# Second-order frequency shift of a deformed disc

## 1. Premises and conventions

A vacuum cavity has flat, parallel, perfectly conducting lids and a perfectly conducting side wall perpendicular to them. In polar coordinates the side wall is the curve

$$r=R\,(1+\varepsilon\cos n\theta),\qquad n=1,2,3,\dots,\quad |\varepsilon|<1 .$$

$R$ is the angular mean of the radius, $n$ is held fixed, and $\varepsilon\to0$.

Take the field $\mathbf E=\hat{\mathbf z}\,\psi(r,\theta)\,e^{-i\omega t}$, with $\hat{\mathbf z}$ normal to the lids.

- $\nabla\cdot\mathbf E=\partial_z\psi=0$, so Maxwell's equations reduce to $\nabla^2\psi+k^2\psi=0$ with $\omega=ck$.
- On the lids $\mathbf E$ is normal to the metal, so the tangential field vanishes there.
- On the side wall $\mathbf E$ is tangential, so $\psi=0$ there.

The TM$_{010}$ mode is the lowest solution of this two-dimensional Dirichlet problem. Its eigenvalue is $\lambda_1=k^2$.

**Notation.** $J_m$ is the Bessel function of the first kind, a prime is the derivative with respect to the argument, $j$ is the first positive zero of $J_0$, and

$$q_n=\frac{j\,J_n'(j)}{J_n(j)} .$$

**Claim.** For fixed $n$,

$$kR=j\left[1+\frac{\varepsilon^2}{4}\,(1+2q_n)\right]+O(|\varepsilon|^3).$$

If $k_0$ belongs to the circular disc of the same area, then

$$\frac{k-k_0}{k_0}=\frac{\varepsilon^2}{2}\,(1+q_n)+O(|\varepsilon|^3).$$

The last coefficient is zero for $n=1$ and positive for $n\ge2$.

## 2. Bessel facts at the point $j$

**No zero of $J_m$ in $(0,j]$ for $m\ge1$.** Bessel's equation reads $x(xJ_m')'=(m^2-x^2)J_m$. Multiply it by $J_l$, subtract the same equation with $m$ and $l$ exchanged, and divide by $x$:

$$\frac{d}{dx}\Big[x\,(J_m'J_l-J_mJ_l')\Big]=\frac{m^2-l^2}{x}\,J_mJ_l. \tag{1}$$

For $m>l\ge0$ the bracket vanishes at $x=0$. Suppose that $J_m$, which is positive for small $x>0$, had its first zero at $z\le j$. Integrate (1) with $l=0$ from 0 to $z$:

$$z\,J_m'(z)J_0(z)=m^2\int_0^z\frac{J_mJ_0}{x}\,dx>0 .$$

But $J_m'(z)\le0$ and $J_0(z)\ge0$, so the left side is not positive. This contradiction proves $J_m(x)>0$ on $(0,j]$.

Two consequences follow. Division by $J_m(j)$ is allowed for $m\ge1$. Also, $j$ is the smallest positive zero among all the $J_m$, so the lowest eigenvalue of the circular disc is $j^2/R^2$. It is simple.

**Derivatives of $J_0$.** Since $J_0'=-J_1$, we have $J_0'(j)=-J_1(j)\ne0$. Bessel's equation for $m=0$ at $x=j$, where $J_0(j)=0$, gives

$$J_0''(j)=-\frac{J_0'(j)}{j}. \tag{2}$$

## 3. Matching on the wall

Write $x=kR$. The disc mode is $J_0(kr)$. Since the wall contains $\cos n\theta$ at first order, and its square contains a constant and $\cos2n\theta$, set

$$v=J_0(\kappa r)+\varepsilon A\,J_n(\kappa r)\cos n\theta+\varepsilon^2B\,J_{2n}(\kappa r)\cos2n\theta,\qquad \kappa R=j+\varepsilon^2x_2 . \tag{3}$$

Each term solves $\nabla^2v+\kappa^2v=0$ and is regular at the origin. The constants $A$, $B$, $x_2$ are chosen so that $v$ vanishes on the wall through order $\varepsilon^2$.

A term $\varepsilon x_1$ in $\kappa R$ is not needed. It would add the constant $x_1J_0'(j)$ to the first-order wall value, while the other first-order terms are proportional to $\cos n\theta$; hence $x_1=0$.

Let $C=\cos n\theta$. On the wall, $\kappa r=(j+\varepsilon^2x_2)(1+\varepsilon C)$. Taylor expansion about $j$ gives

$$J_0(\kappa r)=\varepsilon jC\,J_0'(j)+\varepsilon^2\left[x_2J_0'(j)+\tfrac12j^2C^2J_0''(j)\right]+O(|\varepsilon|^3),$$

$$\varepsilon A\,J_n(\kappa r)\,C=\varepsilon A\,C\,J_n(j)+\varepsilon^2A\,jC^2J_n'(j)+O(|\varepsilon|^3).$$

**Order $\varepsilon$.** The coefficient of $C$ must vanish:

$$A=-\frac{j\,J_0'(j)}{J_n(j)}. \tag{4}$$

**Order $\varepsilon^2$.** Use $C^2=\tfrac12(1+\cos2n\theta)$. The constant part and the $\cos2n\theta$ part must vanish separately:

$$x_2J_0'(j)+\tfrac14j^2J_0''(j)+\tfrac12A\,jJ_n'(j)=0, \tag{5}$$

$$\tfrac14j^2J_0''(j)+\tfrac12A\,jJ_n'(j)+B\,J_{2n}(j)=0. \tag{6}$$

Insert (2) and (4) in (5):

$$x_2J_0'(j)-\tfrac14jJ_0'(j)-\tfrac12j^2J_0'(j)\frac{J_n'(j)}{J_n(j)}=0 .$$

Division by $J_0'(j)$ yields

$$x_2=\frac j4+\frac{j^2}{2}\frac{J_n'(j)}{J_n(j)}=\frac j4\,(1+2q_n). \tag{7}$$

Subtracting (5) from (6) gives $B=x_2J_0'(j)/J_{2n}(j)$. All three constants are now fixed.

## 4. Why the matched $\kappa$ gives the eigenvalue

The function $v$ solves the Helmholtz equation, but on the wall it is small rather than zero. The following estimate turns that small wall value into an eigenvalue error.

Let $\Omega$ be the deformed disc, $|\Omega|$ its area, and $\|\cdot\|$ the $L^2$ norm on $\Omega$. Let $\phi_i$ be an orthonormal basis of real Dirichlet eigenfunctions, with eigenvalues $\lambda_1\le\lambda_2\le\dots$. Let $w$ be the harmonic function in $\Omega$ that equals $v$ on the wall. Then $v-w$ vanishes on the wall and $-\nabla^2(v-w)=\kappa^2v$. Multiply by $\phi_i$ and apply Green's identity. With $v_i=\int_\Omega\phi_iv$ and $w_i=\int_\Omega\phi_iw$,

$$\lambda_i(v_i-w_i)=\kappa^2v_i\quad\Longrightarrow\quad w_i=\left(1-\frac{\kappa^2}{\lambda_i}\right)v_i .$$

Sum the squares. Parseval's identity and the maximum principle for $w$ give

$$\inf_i\left|1-\frac{\kappa^2}{\lambda_i}\right|\;\le\;\frac{\|w\|}{\|v\|}\;\le\;\frac{\sqrt{|\Omega|}\,\max_{\rm wall}|v|}{\|v\|}. \tag{8}$$

**Size of the right side.** By Section 3, $\max_{\rm wall}|v|\le K|\varepsilon|^3$, with $K$ independent of $\varepsilon$ for small $|\varepsilon|$. As $\varepsilon\to0$, $\|v\|$ tends to the nonzero norm of $J_0(jr/R)$ on the disc. So the right side of (8) is $O(|\varepsilon|^3)$.

**Which eigenvalue is meant.** $\Omega$ contains the disc of radius $R(1-|\varepsilon|)$ and lies in the disc of radius $R(1+|\varepsilon|)$. Dirichlet eigenvalues do not increase when the domain grows. Hence each $\lambda_i$ tends to the corresponding eigenvalue of the disc of radius $R$. The lowest one is simple, so $\kappa^2/\lambda_2$ tends to a number below 1. For $i\ge2$ the quantity $1-\kappa^2/\lambda_i\ge1-\kappa^2/\lambda_2$ therefore stays away from zero. For small $|\varepsilon|$ the bound (8) must be met by $i=1$:

$$\lambda_1=\kappa^2+O(|\varepsilon|^3)/R^2 .$$

Taking the square root and using (7),

$$\boxed{\,kR=j\left[1+\frac{\varepsilon^2}{4}\left(1+2j\,\frac{J_n'(j)}{J_n(j)}\right)\right]+O(|\varepsilon|^3)\,} \tag{9}$$

The sum (3) is finite and its terms are regular in the whole plane. The argument therefore needs no convergence of an infinite Bessel series at the wall.

## 5. Comparison at fixed area

The area of the deformed disc is

$$|\Omega|=\frac{R^2}{2}\int_0^{2\pi}(1+\varepsilon\cos n\theta)^2\,d\theta=\pi R^2\left(1+\frac{\varepsilon^2}{2}\right).$$

The circular disc of equal area has radius

$$R_0=R\sqrt{1+\varepsilon^2/2}=R\left(1+\frac{\varepsilon^2}{4}\right)+O(\varepsilon^4)R,$$

and wavenumber $k_0=j/R_0$. Multiply (9) by $R_0/R$:

$$kR_0=j\left[1+\frac{\varepsilon^2}{4}(1+2q_n)+\frac{\varepsilon^2}{4}\right]+O(|\varepsilon|^3),$$

$$\boxed{\,\frac{k-k_0}{k_0}=\frac{\varepsilon^2}{2}\left(1+j\,\frac{J_n'(j)}{J_n(j)}\right)+O(|\varepsilon|^3)\,} \tag{10}$$

## 6. Sign and values of the coefficient

**The case $n=1$.** The recurrence $J_1'=J_0-J_1/x$ at $x=j$ gives $J_1'(j)=-J_1(j)/j$. Hence $q_1=-1$ and the coefficient in (10) is zero.

**The case $n\ge2$.** Integrate (1) from 0 to $j$ with $m>l\ge1$. Both functions are positive on $(0,j]$, so

$$j\left[J_m'(j)J_l(j)-J_m(j)J_l'(j)\right]>0 .$$

Division by $J_m(j)J_l(j)>0$ gives $q_m>q_l$. Thus $q_n$ increases with $n$, and $1+q_n>1+q_1=0$ for $n\ge2$. At fixed small $\varepsilon$ and fixed area, the second-order shift is larger for a larger $n$.

The sign agrees with the Faber–Krahn theorem: among planar domains of given area, the disc has the lowest first Dirichlet eigenvalue.

How strongly does the shift depend on the harmonic $n$ of the deformation? The plot shows the second-order term of (10) against $\varepsilon$ for $n=1,2,3$, with the area held fixed. The line for $n=1$ stays at zero, while the other two rise as $\varepsilon^2$, the one for $n=3$ more steeply than the one for $n=2$.

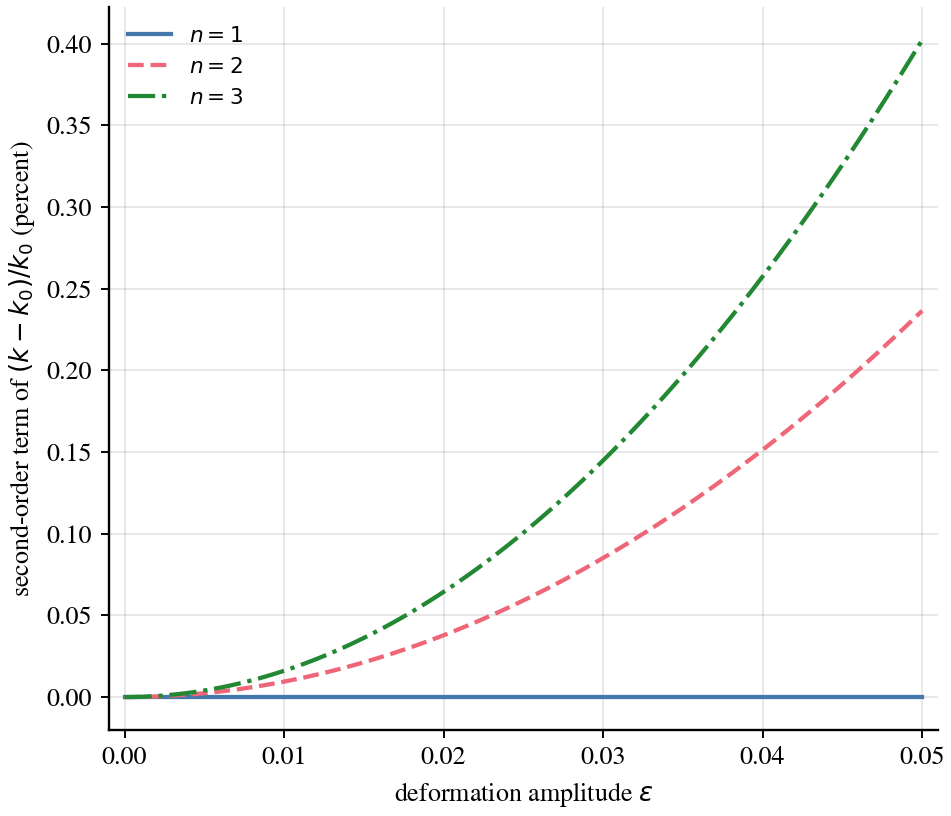

**Recursion.** From $J_n'=nJ_n/x-J_{n+1}$ follows $jJ_{n+1}(j)/J_n(j)=n-q_n$, which is positive. From $J_{n+1}'=J_n-(n+1)J_{n+1}/x$ follows

$$q_{n+1}=\frac{j^2}{n-q_n}-(n+1),\qquad q_1=-1 . \tag{11}$$

The first step gives $q_2=j^2/2-2$. For $n=2$, (10) becomes

$$\frac{k-k_0}{k_0}=\frac{\varepsilon^2}{2}\left(\frac{j^2}{2}-1\right)+O(|\varepsilon|^3). \tag{12}$$

## 7. Check with a displaced circle

A circle of radius $R$ whose centre is displaced by $\varepsilon R$ along $\theta=0$ has the equation

$$\frac rR=\varepsilon\cos\theta+\sqrt{1-\varepsilon^2\sin^2\theta}=1+\varepsilon\cos\theta-\frac{\varepsilon^2}{2}\sin^2\theta+O(\varepsilon^4).$$

Compared with the wall for $n=1$, there is an added second-order term $\varepsilon^2g(\theta)$ with

$$g=-\tfrac12\sin^2\theta=-\tfrac14+\tfrac14\cos2\theta .$$

It adds $\varepsilon^2jJ_0'(j)\,g$ to the wall value of $v$. The $\cos2\theta$ part changes $B$. The constant part enters (5) and changes $x_2$ by $-j\cdot(-\tfrac14)=+j/4$. With $q_1=-1$ the total is

$$x_2=\frac j4(1-2)+\frac j4=0,$$

as required, since a displacement leaves the spectrum unchanged.

## 8. Several harmonics

Let the wall be $r=R\left(1+\varepsilon\sum_na_n\cos n\theta\right)$, with finitely many real $a_n$ and $n\ge1$. The first-order wave is now $\sum_na_nA_nJ_n(\kappa r)\cos n\theta$, with $A_n$ from (4). In the constant part of the second-order wall value, the angular averages are

$$\langle\cos n\theta\cos m\theta\rangle=\tfrac12\delta_{nm}.$$

Products of different harmonics drop out of this part. The remaining second-order terms are finitely many cosines $\cos m\theta$ with $m\ge1$. They are cancelled by terms $\varepsilon^2B_mJ_m(\kappa r)\cos m\theta$, because $J_m(j)\ne0$. Section 4 applies unchanged, apart from the radii of the enclosing discs, which still tend to $R$. The same averages give the area $\pi R^2\left(1+\tfrac12\varepsilon^2\sum_na_n^2\right)$. Therefore, at fixed area,

$$\frac{k-k_0}{k_0}=\frac{\varepsilon^2}{2}\sum_na_n^2\,(1+q_n)+O(|\varepsilon|^3).$$

The second-order term is positive as soon as one $a_n$ with $n\ge2$ is nonzero.

## 9. Numerical illustration: TM$_{010}$ mode of a flat cavity

A model cavity obeys the premises of Section 1. Its cross-section has the area of a circle of radius $R_0=$ 50 mm. The side wall is deformed with $n=2$ and $\varepsilon=$ 0.02. The mean radius is $R=R_0/\sqrt{1+\varepsilon^2/2}=$ 49.995 mm, and the amplitude of the deformation is $\varepsilon R=$ 1.00 mm.

**Circular cavity.** With $j=$ 2.40483,

$$f_0=\frac{c\,j}{2\pi R_0},$$

which is 2.2949 GHz.

**Shift from (12).** Here $q_2=$ 0.8916. The relative shift is 3.78 × 10⁻⁴, so the deformation at fixed area raises the frequency by $\Delta f=$ 0.8682 MHz.

**Check without expansion in $\varepsilon$.** Take the sum

$$c_0J_0(kr)+c_1J_2(kr)\cos2\theta+c_2J_4(kr)\cos4\theta$$

with free coefficients, and require it to vanish at the wall points $2\theta=\pi/6,\ \pi/2,\ 5\pi/6$. Nonzero coefficients exist when the $3\times3$ determinant of the wall values vanishes. Its root near $j$ is $kR=$ 2.405495. Multiplication by $R_0/R$ and comparison with $j$ give a shift of 0.8683 MHz. The two shifts differ by 0.0084 percent.